We calculated how long a flat amorphous-silicon film on a rigid substrate takes to lithiate fully at constant potential, with a sharp reaction front moving inward from the outer face. The purpose is to choose the film thickness $L$ for a charge of at most 2 hours. Since capacity per area grows with $L$, the best choice is the thickest film whose curve reaches the dashed line in Fig. 1 at the available rate constant $k$.

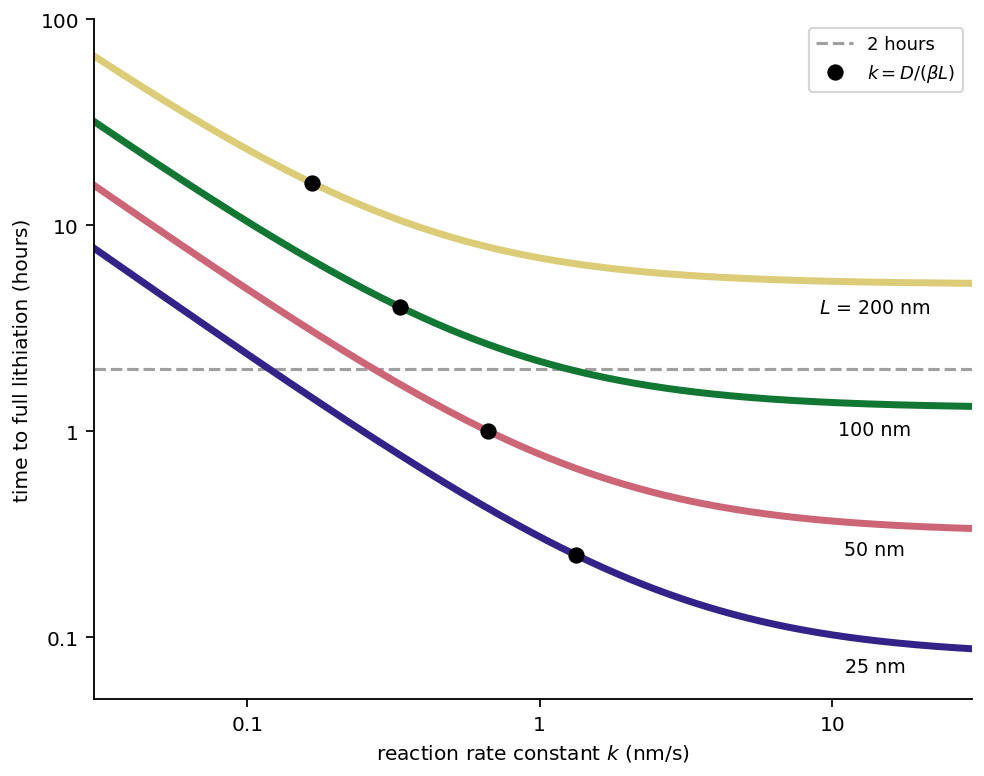

**Figure 1.** Time to full lithiation against the rate constant $k$ of the reaction at the front, for four initial film thicknesses $L$. Dashed line: 2-hour target. Black points: $k = D/(\beta L)$, where reaction and diffusion resist the lithium flux equally at the moment the film is fully converted. Illustrative model parameters, not measured ones: diffusion coefficient $D = 100\ \mathrm{nm^2/s}$, swelling ratio $\beta = 3$, and a lithium content at the outer face 10 % above that at which the front stops. Exchange with the electrolyte is taken as fast.

Of the four films, the 100 nm one is the choice wherever $k$ lies to the right of the green curve's crossing with the dashed line. That crossing demands a $k$ between four and five times that of the salmon one, a high price for twice the capacity. The black points show why: the salmon curve meets the target before its point, the green curve only after it, where diffusion through the lithiated layer already dominates by the end of the charge. Doubling $k$ from the crossing therefore shortens the charge to about 1.2 h at 50 nm, but only to about 1.6 h at 100 nm.

No rate constant brings the 200 nm film to the target. The flat right-hand ends of the curves set the limit: there the time grows as $L^2$, so from about 1.3 h at 100 nm the thickest usable film is $100\ \mathrm{nm}\times\sqrt{2/1.3}\approx 120$ nm. Beyond that thickness, a 2-hour charge calls for a larger $D$ or a stronger driving force, not a faster reaction.